# What is the S-state spin splitting for two arbitrary masses, and where does the 7/12 of positronium come from?

I would like to derive the singlet–triplet splitting of the $nS$ levels of two bound spin-½ particles, starting from Dirac spinors and treating neither particle as a fixed nucleus. Three points are unclear to me.

1. Where does the reduced mass enter, and where do the individual masses enter?
2. Why do the spin–orbit and tensor interactions drop out, although both behave as $1/r^3$ at the origin?
3. For equal masses the contact interaction gives $\tfrac13 m\alpha^4c^2$ in the ground state, but the coefficient for positronium is $\tfrac7{12}$. What supplies the remaining $\tfrac14$, what fixes its sign, and does muonium have such a term?

---

## Answer

The splitting comes from two processes of first order in $\alpha$: the exchange of a photon between the particles and, for a particle–antiparticle pair, annihilation into one virtual photon. Each can be reduced to an operator on two-component spinors and averaged over the Coulomb wave function.

### 1. Premises and conventions

I use $\hbar=c=1$ and Heaviside–Lorentz units, with $e>0$ and $e^2=4\pi\alpha$, and restore $c$ in the results. The metric is $(+,-,-,-)$, and plane waves are normalised in unit volume. The Dirac matrices are

$$\gamma^0=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \boldsymbol\gamma=\begin{pmatrix}0&\boldsymbol\sigma\\-\boldsymbol\sigma&0\end{pmatrix},\qquad \sigma^{\lambda\nu}=\tfrac i2[\gamma^\lambda,\gamma^\nu].$$

The results hold under four premises.

- **P1.** The particles are distinguishable and pointlike, with spin ½, masses $m_1,m_2$ and charges $q_1=-e$, $q_2=Ze$, where $Z>0$.
- **P2.** Their magnetic moments are $b_i\boldsymbol\sigma_i$, with $b_1=-g_1e/(4m_1)$ and $b_2=g_2e/(4m_2)$. Each $g$ factor thus refers to the elementary charge and to the particle's own mass. Masses and moments are the physical ones, so no self-energy terms are added.
- **P3.** Both $\alpha$ and $Z\alpha$ are small compared with 1. The interaction is kept to first order in $e^2$ and through order $1/m^2$, which is second order in the velocities. Its departure from the Coulomb potential is treated in first-order perturbation theory.
- **P4.** The particles and the bound levels are treated as stable.

The splitting is defined as $\Delta E=E_{\text{triplet}}-E_{\text{singlet}}$.

### 2. The unperturbed states

In the centre-of-mass frame the momenta are $\mathbf p$ and $-\mathbf p$. The two kinetic energies add to give

$$H_0=\frac{\mathbf p^2}{2\mu}-\frac{Z\alpha}{r},\qquad \mu=\frac{m_1m_2}{m_1+m_2}.$$

With the Bohr radius $a=1/(Z\alpha\mu)$ and $x=2r/(na)$, the normalised $nS$ eigenfunction is

$$\psi_n(r)=\frac{e^{-x/2}\,L^{1}_{n-1}(x)}{\sqrt{\pi n^5a^3}},$$

where the associated Laguerre polynomial has the value $L^1_{n-1}(0)=n$. The density at zero separation is therefore

$$|\psi_n(0)|^2=\frac{1}{\pi n^3a^3}=\frac{(Z\alpha\mu)^3}{\pi n^3}.\tag{1}$$

The total spin is $\mathbf S=\tfrac12(\boldsymbol\sigma_1+\boldsymbol\sigma_2)$. Squaring it and using $\boldsymbol\sigma_i^2=3$ gives

$$\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2=2S(S+1)-3=\begin{cases}+1,&S=1\ \text{(triplet)},\\-3,&S=0\ \text{(singlet)}.\end{cases}\tag{2}$$

Since $H_0$ contains no spin, singlet and triplet share the orbital function $\psi_n$.

### 3. Two-component reduction of the current

A free positive-energy spinor with $u^\dagger u=1$ is

$$u(\mathbf p)=\sqrt{\frac{E+m}{2E}}\begin{pmatrix}\chi\\[2pt]\dfrac{\boldsymbol\sigma\cdot\mathbf p}{E+m}\,\chi\end{pmatrix},\qquad E=\sqrt{m^2+\mathbf p^2},$$

where $\chi$ is a normalised two-component spinor. For a pointlike particle with charge $q$ and constant magnetic anomaly $\kappa$, the current in the transition $\mathbf p\to\mathbf p'$ is

$$j^\lambda=q\,\bar u(\mathbf p')\left[\gamma^\lambda+\frac{i\kappa}{2m}\sigma^{\lambda\nu}k_\nu\right]u(\mathbf p),\qquad k=p'-p.$$

By P3 the charge density $\rho=j^0$ is needed through order $1/m^2$. The spatial current is needed through order $1/m$, because it will be multiplied by the current of the other particle. I write both as matrices between the two-component spinors and use

$$(\boldsymbol\sigma\cdot\mathbf A)(\boldsymbol\sigma\cdot\mathbf B)=\mathbf A\cdot\mathbf B+i\boldsymbol\sigma\cdot(\mathbf A\times\mathbf B).$$

**The $\gamma^\lambda$ term.** The two normalisation factors multiply to $1-(\mathbf p^2+\mathbf p'^2)/(8m^2)$, and the lower components contribute $(\boldsymbol\sigma\cdot\mathbf p')(\boldsymbol\sigma\cdot\mathbf p)/(4m^2)$. Hence

$$\bar u'\gamma^0u=1-\frac{\mathbf k^2}{8m^2}+\frac{i\boldsymbol\sigma\cdot(\mathbf p'\times\mathbf p)}{4m^2}.$$

The spatial part links upper to lower components:

$$\bar u'\boldsymbol\gamma u=\frac{\boldsymbol\sigma(\boldsymbol\sigma\cdot\mathbf p)+(\boldsymbol\sigma\cdot\mathbf p')\boldsymbol\sigma}{2m}=\frac{\mathbf p+\mathbf p'+i\boldsymbol\sigma\times\mathbf k}{2m}.$$

**The anomaly term.** Its time component contains $i\sigma^{0\nu}k_\nu=\gamma^0\boldsymbol\gamma\cdot\mathbf k$ and adds to $\rho/q$ the amount

$$\frac{\kappa}{4m^2}\big[(\boldsymbol\sigma\cdot\mathbf k)(\boldsymbol\sigma\cdot\mathbf p)-(\boldsymbol\sigma\cdot\mathbf p')(\boldsymbol\sigma\cdot\mathbf k)\big]=\frac{\kappa}{4m^2}\big[-\mathbf k^2+2i\boldsymbol\sigma\cdot(\mathbf p'\times\mathbf p)\big].$$

Its spatial part, taken between the upper components, adds $i\kappa\,\boldsymbol\sigma\times\mathbf k/(2m)$ to $\mathbf j/q$. With $\mathbf P=\mathbf p+\mathbf p'$ the totals are

$$\rho=q\left[1+(1+2\kappa)\left(-\frac{\mathbf k^2}{8m^2}+\frac{i\boldsymbol\sigma\cdot(\mathbf p'\times\mathbf p)}{4m^2}\right)\right],\tag{3}$$

$$\mathbf j=\frac{q\mathbf P}{2m}+ib\,\boldsymbol\sigma\times\mathbf k,\qquad b=\frac{q(1+\kappa)}{2m}.\tag{4}$$

The second term of (4) is the magnetisation current of a point moment $b\boldsymbol\sigma$. Comparison with P2 gives $g_1=2(1+\kappa_1)$ and $g_2=2Z(1+\kappa_2)$. In this convention a Dirac particle of charge $Ze$ has $g_2=2Z$.

### 4. The exchange interaction

In Coulomb gauge the charges interact instantaneously, and the currents interact through a transverse photon with the denominator $\mathbf k^2-k_0^2$. The energy transfer to a particle is $k_0=\mathbf k\cdot\mathbf P/(2m)$ at leading order. Keeping $k_0^2$ would therefore add terms of order $1/m^4$ to the current–current interaction, and P3 drops these. The momentum-space potential is

$$V(\mathbf p',\mathbf p)=\frac{\rho_1\rho_2-\mathbf j_{1\perp}\cdot\mathbf j_{2\perp}}{\mathbf k^2},$$

where $\perp$ denotes the part perpendicular to $\mathbf k$.

Particle 1 goes from $\mathbf p$ to $\mathbf p'$, and particle 2 goes from $-\mathbf p$ to $-\mathbf p'$. For particle 2 the vectors $\mathbf P$ and $\mathbf k$ in (4) change sign, while $\mathbf p'\times\mathbf p$ in (3) does not. The magnetisation currents are already transverse, so

$$-\mathbf j_{1\perp}\cdot\mathbf j_{2\perp}=\left(\frac{q_1\mathbf P_\perp}{2m_1}+ib_1\boldsymbol\sigma_1\times\mathbf k\right)\cdot\left(\frac{q_2\mathbf P_\perp}{2m_2}+ib_2\boldsymbol\sigma_2\times\mathbf k\right).$$

The cross terms simplify through $\mathbf P_\perp\cdot(\boldsymbol\sigma\times\mathbf k)=2\boldsymbol\sigma\cdot(\mathbf p'\times\mathbf p)$. The product of the two spin terms follows from

$$(\boldsymbol\sigma_1\times\mathbf k)\cdot(\boldsymbol\sigma_2\times\mathbf k)=\mathbf k^2\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2-(\boldsymbol\sigma_1\cdot\mathbf k)(\boldsymbol\sigma_2\cdot\mathbf k).$$

Sorting by the number of spin operators gives $V=V_0+V_{SO}+V_{SS}$, where $V_0$ contains no spin and

$$V_{SO}=\frac{i(\mathbf p'\times\mathbf p)}{\mathbf k^2}\cdot(C_1\boldsymbol\sigma_1+C_2\boldsymbol\sigma_2),\tag{5}$$

$$V_{SS}=-b_1b_2\left[\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2-(\boldsymbol\sigma_1\cdot\hat{\mathbf k})(\boldsymbol\sigma_2\cdot\hat{\mathbf k})\right].\tag{6}$$

The spin–orbit coefficient is

$$C_1=\frac{q_1q_2(1+2\kappa_1)}{4m_1^2}+\frac{q_2b_1}{m_2},$$

and $C_2$ follows by exchanging the labels. The product of the spin terms in $\rho_1\rho_2$ is of order $1/m^4$ and is dropped by P3. No expansion in $m_1/m_2$ has been made.

### 5. Averaging over an S state

**Spin-independent terms.** The corrections to the Coulomb potential in $V_0$, and the kinetic corrections $-\mathbf p^4/(8m_i^3)$, shift singlet and triplet equally. They cancel in $\Delta E$.

**Convergence.** The remaining averages can be taken in momentum space, where their convergence can be checked directly. Both $\psi_n$ and $|\psi_n|^2$ are polynomials in $r$ times a decaying exponential. Their Fourier transforms are therefore combinations of

$$\int d^3r\,e^{-sr}e^{i\mathbf k\cdot\mathbf r}=\frac{8\pi s}{(s^2+\mathbf k^2)^2}$$

and its derivatives with respect to $s$. They are real, spherically symmetric and bounded, and they fall at least as fast as $|\mathbf k|^{-4}$.

**Spin–orbit term.** Let $\phi$ be the Fourier transform of $\psi_n$. The average of (5) is proportional to

$$\int d^3p'\,d^3p\;\phi(p')\,\phi(p)\,\frac{\mathbf p'\times\mathbf p}{|\mathbf p'-\mathbf p|^2}.$$

Since $\mathbf p'\times\mathbf p=\mathbf k\times\mathbf p$, the last factor is bounded by $|\mathbf p|/|\mathbf k|$, and with the decay of $\phi$ the integral converges absolutely. The integrand changes sign under $\mathbf p\leftrightarrow\mathbf p'$, so the integral is zero.

**Spin–spin term.** Expression (6) depends on the momenta through $\mathbf k$ alone. Its orbital average is

$$\langle V_{SS}\rangle=\int\frac{d^3k}{(2\pi)^3}\,F(k)\,V_{SS}(\mathbf k),\qquad F(k)=\int d^3r\,|\psi_n|^2e^{i\mathbf k\cdot\mathbf r}.$$

This integral also converges absolutely, because $V_{SS}$ is bounded. As $F$ is spherically symmetric, the angular integration replaces $\hat k_i\hat k_j$ by $\delta_{ij}/3$, and the bracket in (6) becomes $\tfrac23\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$. Fourier inversion gives $\int d^3k\,F/(2\pi)^3=|\psi_n(0)|^2$, so

$$\langle V_{SS}\rangle=-\tfrac23\,b_1b_2\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\,|\psi_n(0)|^2.$$

By P2, $-b_1b_2=\pi\alpha g_1g_2/(4m_1m_2)$. The isotropic part of (6) is thus the contact operator

$$H_c=\frac{\pi\alpha\,g_1g_2}{6m_1m_2}\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\;\delta^3(\mathbf r),\tag{7}$$

and the traceless remainder, the tensor term, averages to zero.

**Degeneracy.** States with the same $n$ and different $l$ are degenerate under $H_0$, so the use of diagonal elements requires that the perturbation not mix them with $nS$. In position space $1/\mathbf k^2$ becomes $1/(4\pi r)$, and each factor $i\mathbf k$ becomes a gradient acting on it. The spin–orbit and tensor terms are then

$$H_{SO}=-\frac{(C_1\boldsymbol\sigma_1+C_2\boldsymbol\sigma_2)\cdot\mathbf L}{4\pi r^3},\qquad H_T=-b_1b_2\,\frac{3(\boldsymbol\sigma_1\cdot\hat{\mathbf r})(\boldsymbol\sigma_2\cdot\hat{\mathbf r})-\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2}{4\pi r^3},$$

with $\mathbf L=\mathbf r\times\mathbf p$. The spin-independent terms, $H_c$ and $H_{SO}$ commute with $\mathbf L^2$. The tensor term has orbital rank 2 and can connect $l=0$ with $l=2$, which exists for $n\ge3$. The $nD$ radial function is proportional to $x^2e^{-x/2}L^5_{n-3}(x)$, so the radial matrix element of $1/r^3$ is proportional to

$$\int_0^\infty dx\;x\,e^{-x}\,L^1_{n-1}(x)\,L^5_{n-3}(x)=0.$$

It vanishes because $L^1_{n-1}$ is orthogonal, with weight $xe^{-x}$, to every polynomial of lower degree. The diagonal elements therefore give the first-order shifts for every $n$.

### 6. The splitting for arbitrary masses

By (2), $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$ is larger by 4 in the triplet than in the singlet. Combining this with (1) and (7) gives

$$\Delta E_c=4\cdot\frac{\pi\alpha g_1g_2}{6m_1m_2}\cdot\frac{(Z\alpha\mu)^3}{\pi n^3}.$$

With $c$ restored,

$$\boxed{\;\Delta E_c=\frac23\,g_1g_2\,\alpha\,(Z\alpha)^3\,\frac{\mu^3c^2}{m_1m_2\,n^3}\;}\tag{8}$$

The contact term shifts the triplet by $+\tfrac14\Delta E_c$ and the singlet by $-\tfrac34\Delta E_c$. The triplet lies higher when $g_1g_2>0$.

The factor $\mu^3$ comes from the density at zero separation, which is a property of the relative motion. The factor $1/(m_1m_2)$ comes from the two magnetic moments, each of which contains its own particle's mass. In terms of the anomalies, the prefactor $\tfrac23g_1g_2\alpha(Z\alpha)^3$ equals $\tfrac83(1+\kappa_1)(1+\kappa_2)(Z\alpha)^4$.

For a Dirac particle of unit charge and its antiparticle, put $m_1=m_2=m$, $\mu=m/2$, $Z=1$ and $g_1=g_2=2$:

$$\Delta E_c=\frac23\cdot4\cdot\frac18\,\frac{m\alpha^4c^2}{n^3}=\frac13\,\frac{m\alpha^4c^2}{n^3}.\tag{9}$$

### 7. Virtual annihilation

A particle and its antiparticle are quanta of one field $\Psi$. The current $-e\bar\Psi\gamma^\lambda\Psi$ then contains a term that destroys the pair, with amplitude

$$J^\lambda=-e\,\bar v\,\gamma^\lambda u,$$

where $v$ is the antiparticle spinor. The adjoint term creates a pair. Together they give a further pair-to-pair amplitude of order $e^2$.

**Magnitude and sign.** Give the pair a total momentum $\mathbf K$, to be sent to zero at the end. The amplitude will turn out to be of order $e^2/m^2$ at zero relative momentum, so by P3 the relative momentum can be set to zero. The pair energy is then $W=\sqrt{4m^2+\mathbf K^2}$, and the photon energy is $\omega=|\mathbf K|$.

Each transverse photon mode couples to the current with a factor $1/\sqrt{2\omega}$. Second-order perturbation theory in this coupling has two time orderings.

- The initial pair disappears first. The intermediate state is one photon, and the energy denominator is $W-\omega$.
- The final pair and a photon appear first. The intermediate energy is $2W+\omega$, and the denominator is $-(W+\omega)$.

The operators that create and destroy a pair are bilinear in fermion operators, so exchanging their order brings no minus sign. Summing over the two polarisations gives

$$\frac{\mathbf J_\perp^\dagger\cdot\mathbf J_\perp}{2\omega}\left[\frac1{W-\omega}-\frac1{W+\omega}\right]=\frac{\mathbf J_\perp^\dagger\cdot\mathbf J_\perp}{W^2-\omega^2}=\frac{\mathbf J_\perp^\dagger\cdot\mathbf J_\perp}{4m^2},$$

where $\perp$ now refers to $\mathbf K$.

The instantaneous Coulomb energy is quadratic in the charge density and carries a factor $\tfrac12$. It has two equal cross terms in which one density destroys the pair and the other creates it, and these add to $J^{0\dagger}J^0/\mathbf K^2$. Current conservation, $WJ^0=\mathbf K\cdot\mathbf J$, turns this into $J_\parallel^\dagger J_\parallel/W^2$, where $J_\parallel$ is the component along $\mathbf K$.

As $\mathbf K\to0$, $W^2\to4m^2$, and the transverse and longitudinal parts combine into

$$V_{\rm ann}=\frac{\mathbf J^\dagger\cdot\mathbf J}{4m^2}.\tag{10}$$

This operator is non-negative, so annihilation raises every state on which $\mathbf J$ does not vanish.

**Spin dependence.** Let the particle have the spin state $\chi_1$ and the antiparticle $\chi_2$. At rest, with $v$ obtained by the charge conjugation $v=i\gamma^2u^*$,

$$u=\begin{pmatrix}\chi_1\\0\end{pmatrix},\qquad v=\begin{pmatrix}0\\-i\sigma_y\chi_2^*\end{pmatrix},\qquad \mathbf J=-e\,\chi_2^{T}\,i\sigma_y\boldsymbol\sigma\,\chi_1.$$

An overall phase of $v$ cancels in (10). The three matrices in $\mathbf J$ are

$$i\sigma_y\sigma_x=\sigma_z,\qquad i\sigma_y\sigma_y=i\,\mathbb 1,\qquad i\sigma_y\sigma_z=-\sigma_x.$$

Evaluating them on the coupled spin states gives:

| Spin state | $-\mathbf J/e$ |
|---|---|
| triplet, $\uparrow\uparrow$ | $(1,\,i,\,0)$ |
| triplet, $(\uparrow\downarrow+\downarrow\uparrow)/\sqrt2$ | $(0,\,0,\,-\sqrt2)$ |
| triplet, $\downarrow\downarrow$ | $(-1,\,i,\,0)$ |
| singlet, $(\uparrow\downarrow-\downarrow\uparrow)/\sqrt2$ | $(0,\,0,\,0)$ |

The singlet amplitude vanishes because the three matrices are symmetric and the singlet is antisymmetric. The three triplet vectors are mutually orthogonal under the Hermitian product, and each has squared norm 2. Therefore $\mathbf J^\dagger\cdot\mathbf J=2e^2\,\Pi$, where by (2) the triplet projector is $\Pi=(3+\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2)/4$.

A constant in momentum space is a delta function in position space, so (10) becomes

$$H_{\rm ann}=\frac{2\pi\alpha}{m^2}\,\Pi\,\delta^3(\mathbf r)=\frac{\pi\alpha}{2m^2}\,(3+\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2)\,\delta^3(\mathbf r).\tag{11}$$

This operator does not mix $nS$ with states of $l>0$, whose wave functions vanish at the origin. It leaves the singlet in place and, by (1) with $Z=1$ and $\mu=m/2$, raises the triplet by

$$\Delta E_{\rm ann}=\frac{2\pi\alpha}{m^2}\cdot\frac{(\alpha m/2)^3}{\pi n^3}=\frac14\,\frac{m\alpha^4}{n^3}.\tag{12}$$

### 8. The positronium 7/12

In units of $m\alpha^4c^2/n^3$, the operators (7) and (11) shift the singlet by $-\tfrac14$ and the triplet by $\tfrac1{12}+\tfrac14=\tfrac13$. The difference is the sum of (9) and (12):

$$\boxed{\;\Delta E_{\rm Ps}=\left(\frac13+\frac14\right)\frac{m\alpha^4c^2}{n^3}=\frac7{12}\,\frac{m\alpha^4c^2}{n^3}\;}\tag{13}$$

This holds under P1–P4 with $g_1=g_2=2$. For the electron mass and $n=1$, equation (13) corresponds to a frequency $\Delta E_{\rm Ps}/h$ of 204 GHz.

### 9. Numerical illustration: muonium 1S

Muonium consists of an electron and a positive muon, which are quanta of different fields. The electromagnetic current has no term that destroys one of each, so (11) is absent and the splitting under P1–P4 is given by (8).

Take $m_1=m_e$, $Z=1$ and $n=1$. As a model of the atom, assume the round mass ratio $w=m_2/m_1$ = 207 and the Dirac values $g_1$ = 2 and $g_2$ = 2. Then $\mu=m_ew/(1+w)$, and (8) becomes

$$\Delta E_c=\frac23\,g_1g_2\,\alpha^4m_ec^2\,\frac{w^2}{(1+w)^3}.$$

| Quantity | Value in the model |
|---|---|
| Reduced mass $\mu/m_e$ | 0.9952 |
| Bohr radius $a=\hbar/(\alpha\mu c)$ | 0.05317 nm |
| Density at zero separation, $1/(\pi a^3)$ | 2.12 × 10²⁴ cm⁻³ |
| Triplet contact shift, $\Delta E_c/(4h)$ | 1.11 GHz |
| Singlet contact shift, $-3\Delta E_c/(4h)$ | −3.34 GHz |

Replacing $\mu$ by $m_e$ in the density would multiply the splitting by $(1+1/w)^3$, an increase of 1.46 percent. With the reduced mass kept, the 1S triplet of the model lies above the singlet by $\Delta E_c$ = 1.84 × 10⁻⁵ eV, which corresponds to a frequency $\Delta E_c/h$ of **4.45 GHz**.

The mass ratio $w$ is varied in the figure, which shows the 1S contact splitting (8) at fixed $m_1=m_e$, $Z=1$ and $g_1=g_2=2$, together with the result of replacing $\mu$ by $m_e$ in the density. For large $w$ the two curves merge and fall as $1/w$, whereas at equal masses the replacement overestimates the splitting by a factor of 8. At $w=1$ the contact term gives 117 GHz, and the gap up to the positronium line at 204 GHz is the annihilation shift (12), which only a particle–antiparticle pair has.

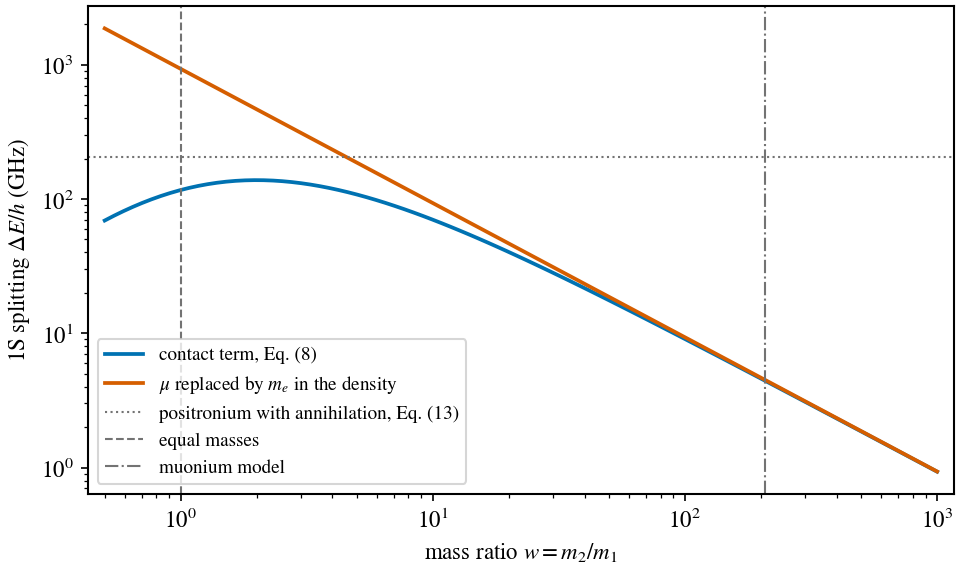

